# Flat-band criterion for the barrier of a gated 2D contact

The apparent barrier of an n-type contact varies with gate voltage. This page derives its straight-line form below flat band and shows why the end of that line gives the true barrier $\Phi_B$.

## Conventions and premises

Here $e>0$, $\beta=1/k_BT$, and energies are measured from the Fermi level of the source metal. Capacitances are per area. The conduction-band edge at the contact is pinned at $\Phi_B$. The coordinate $x$ runs from the contact edge into the channel, and $\phi(x)$ is the channel potential relative to the contact edge, so the band edge is

$$E_c(x)=\Phi_B-e\phi(x),\qquad \phi(0)=0 .$$

At the flat-band voltage $V_{FB}$, $\phi=0$ everywhere. The premises are:

1. The channel is a sheet of thickness $t$ and in-plane permittivity $\varepsilon_s$. The oxide field is vertical, and no field leaves through the top surface.
2. Interface traps follow the source Fermi level and have a constant density $D_{it}$ per energy and area. Their charge changes by $-C_{it}\phi$, with $C_{it}=e^2D_{it}$.
3. Mobile channel charge is first neglected, then restored to first order.
4. The channel is long enough for $\phi$ to reach a plateau $\psi$ and for tunnelling through a raised plateau to vanish. Every electron that enters the channel is collected.
5. Electrons have a parabolic band of mass $m$, conserve transverse momentum and obey Boltzmann statistics. Transmission over the barrier top is 1, and transmission below it follows the WKB exponential.
6. $V_{FB}$, $\Phi_B$ and the capacitances do not depend on temperature.

## Step 1: the gate moves the plateau

Apply Gauss's law to a slice of the sheet. The lateral flux, the flux to the gate and the trap charge balance when

$$\varepsilon_s t\,\phi''=C_{ox}(\phi-V_G+V_{FB})+C_{it}\phi .$$

On the plateau $\phi''=0$, hence

$$\psi=\frac{V_G-V_{FB}}{\gamma},\qquad \gamma=1+\frac{C_{it}}{C_{ox}} .$$

The equation then reads $\lambda^2\phi''=\phi-\psi$. Its solution with $\phi(0)=0$ and $\phi(\infty)=\psi$ is

$$\phi=\psi\left(1-e^{-x/\lambda}\right),\qquad \lambda=\sqrt{\frac{\varepsilon_s t}{C_{ox}+C_{it}}} .$$

The plateau band edge is therefore

$$\Phi_{lin}(V_G)=\Phi_B-e\psi=\Phi_B+\frac{e(V_{FB}-V_G)}{1+C_{it}/C_{ox}} .$$

## Step 2: what the Arrhenius slope measures

Let $E$ be the energy of motion along $x$ and $\mathcal T(E)$ the transmission. With two spins and $g_v$ valleys, the injected current per width is

$$J=\frac{2g_ve}{h}\int\frac{dk_y}{2\pi}\,e^{-\beta\hbar^2k_y^2/2m}\int \mathcal T(E)\,e^{-\beta E}\,dE .$$

The Gaussian integral over $k_y$ equals $\sqrt{2\pi mk_BT}/\hbar$, so $J\propto T^{1/2}\int\mathcal T e^{-\beta E}dE$. Define the apparent barrier at fixed $V_G$ by

$$\Phi_{app}=-\frac{\partial}{\partial\beta}\ln\frac{J}{T^{3/2}}
=-\frac{\partial}{\partial\beta}\ln\left[\beta\int\mathcal T(E)\,e^{-\beta E}\,dE\right].$$

## Step 3: below flat band the line is straight

For $V_G<V_{FB}$, $\psi$ is negative and the band edge rises from $\Phi_B$ to the plateau. The plateau is the highest point of the path, so $\mathcal T=0$ below $\Phi_{lin}$ and $\mathcal T=1$ above it. The bracket in Step 2 becomes $e^{-\beta\Phi_{lin}}$, which gives

$$\boxed{\Phi_{app}=\Phi_B+\frac{e(V_{FB}-V_G)}{1+C_{it}/C_{ox}}\qquad(V_G\le V_{FB})}$$

**Channel charge.** Let the mobile electrons be in equilibrium with the source. To first order their density is $n=(g_vm/\pi\hbar^2\beta)\,e^{-\beta\Phi_{lin}}$. Adding $en$ to the plateau charge balance raises the barrier by $e^2n/(C_{ox}+C_{it})$. Multiplied by $\beta$, this increase is

$$K e^{-\beta\Phi_{lin}},\qquad K=\frac{e^2g_vm}{\pi\hbar^2(C_{ox}+C_{it})} .$$

Differentiation with respect to $\beta$ shifts the apparent barrier by $-K\Phi_{lin}e^{-\beta\Phi_{lin}}$. Channel charge thus bends the curve *below* the line. For $\beta\Phi_{lin}>1$ the size of the shift grows as $\Phi_{lin}$ falls, so over the range $V_G\le V_{FB}$ it is largest at flat band if $\beta\Phi_B>1$.

## Step 4: above flat band tunnelling bends the line

For $V_G>V_{FB}$, set $u=e\psi>0$. The barrier top is now the contact edge at $\Phi_B$, and the plateau lies lower by $u$. Electrons between these energies must tunnel. Write $E=\Phi_B-su$ with $0<s<1$. The WKB exponent is

$$2\int_0^{x_t}\frac{\sqrt{2mu\,(e^{-x/\lambda}-1+s)}}{\hbar}\,dx ,\qquad e^{-x_t/\lambda}=1-s .$$

Substituting $y=e^{-x/\lambda}$ turns the integral into $\lambda\int_{1-s}^{1}\sqrt{y-1+s}\;dy/y$, which is elementary. The transmission is

$$\mathcal T=e^{-\sigma g(s)},\quad \sigma=\frac{4\lambda\sqrt{2mu}}{\hbar},\quad g(s)=\sqrt s-\sqrt{1-s}\,\arcsin\sqrt s .$$

Since $g'(s)=\arcsin\sqrt s\,/\,(2\sqrt{1-s})>0$, transmission falls with depth below the barrier top.

Let $b=\beta u$. Electrons above the top contribute $e^{-\beta\Phi_B}$ to the bracket of Step 2, and tunnelling electrons contribute the rest:

$$\beta\int\mathcal T e^{-\beta E}dE=e^{-\beta\Phi_B}Z,\qquad Z=1+b\int_0^1\mathcal T e^{bs}\,ds .$$

As $\sigma$ does not depend on temperature, differentiation gives

$$\Phi_{app}=\Phi_B-\frac uZ\int_0^1(1+bs)\,\mathcal T e^{bs}\,ds .$$

The subtracted term is positive, so $\Phi_{app}<\Phi_B$. To compare with the continued line $\Phi_B-u$, form the excess $\Delta=\Phi_{app}-(\Phi_B-u)$:

$$\Delta=\frac uZ\left[1-\int_0^1\bigl(1+b(s-1)\bigr)e^{bs}\,\mathcal T\,ds\right].$$

The factor multiplying $\mathcal T$ is the derivative of $(s-1)e^{bs}$. Integration by parts with $\mathcal T(s=0)=1$ leaves

$$\Delta=\frac uZ\int_0^1(1-s)\,e^{bs}\left(-\frac{d\mathcal T}{ds}\right)ds>0 .$$

Tunnelling therefore puts the apparent barrier *above* the continued line and below $\Phi_B$.

## Step 5: the bend starts at flat band

As $u\to0$, both $b$ and $\sigma$ vanish, $Z\to1$ and $-d\mathcal T/ds\to\sigma g'$. A further integration by parts gives $\int_0^1(1-s)g'\,ds=\int_0^1g\,ds=2/9$, so

$$\Delta\simeq\frac29\,\sigma u=\frac{8\lambda\sqrt{2m}}{9\hbar}\,u^{3/2} .$$

The full $\Delta$ is $u^{3/2}$ times a smooth function of $\sqrt u$, so this leading term may be differentiated. The slope of $\Delta$ vanishes at $u=0$, while its second derivative grows as $u^{-1/2}$. Value and slope of $\Phi_{app}$ are continuous at flat band, but the curvature jumps from zero to a divergence.

**Criterion.** Raise $V_G$ from below flat band and follow the straight line. With channel charge neglected, its first departure begins at $V_{FB}$, where the ordinate is $\Phi_B$. If the departure is recognised later, at $V_b>V_{FB}$, the ordinate of the line there is too low by $e(V_b-V_{FB})/\gamma$.

## Numerical illustration: MoS2 on HfO2

Take a model monolayer channel on 10 nm of HfO2 at 300 K. The 2H cell of MoS2 contains two layers, so $t=c/2$. The compiled value $c$ = 12.294 Å (arXiv:1605.07067) gives $t$ = 0.615 nm.

The assumed parameters are:

- relative permittivities 18 for the oxide and 15 in the plane of the sheet;
- $D_{it}$ = 5 × 10¹¹ cm⁻² eV⁻¹;
- $m$ = 0.5 electron masses and $g_v$ = 2;
- $\Phi_B$ = 0.3 eV and $V_{FB}$ = 0.5 V.

With $C_{ox}=\varepsilon_{ox}/d$, where $d$ is the oxide thickness, these give $C_{it}/C_{ox}$ = 0.0503, $\gamma$ = 1.050 and $\lambda$ = 2.21 nm. The line of Step 3 and the integrals of Step 4 yield:

| $V_G$ (V) | Line $\Phi_{lin}$ (eV) | Apparent barrier (eV) | Excess $\Delta$ (meV) |
|---|---|---|---|
| 0.4 | 0.395 | 0.395 | 0 |
| 0.5 | 0.300 | 0.300 | 0 |
| 0.55 | 0.252 | 0.275 | 23.1 |
| 0.6 | 0.205 | 0.251 | 46.6 |

The table neglects channel charge. At flat band the first-order charge term would lower the apparent barrier by 0.11 meV, and by less at lower $V_G$.

Reading the line where it ends, at 0.5 V, returns the model's barrier of 0.3 eV. If the bend is recognised at 0.55 V instead, the line gives 0.252 eV, which is 47.6 meV too low.

Where does the apparent barrier leave the straight line? The plot shows both against $V_G$ for the model channel at 300 K, with the parameters above held fixed and channel charge neglected. They coincide up to $V_{FB}$ = 0.5 V, where the ordinate is $\Phi_B$ = 0.3 eV; beyond it the apparent barrier runs above the continued line and below $\Phi_B$.

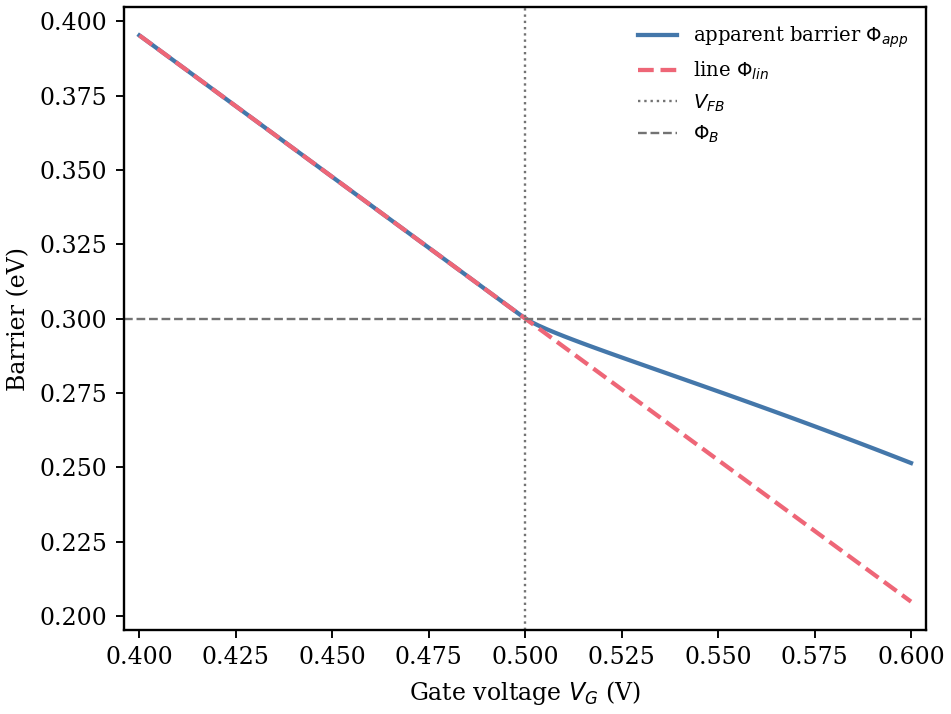

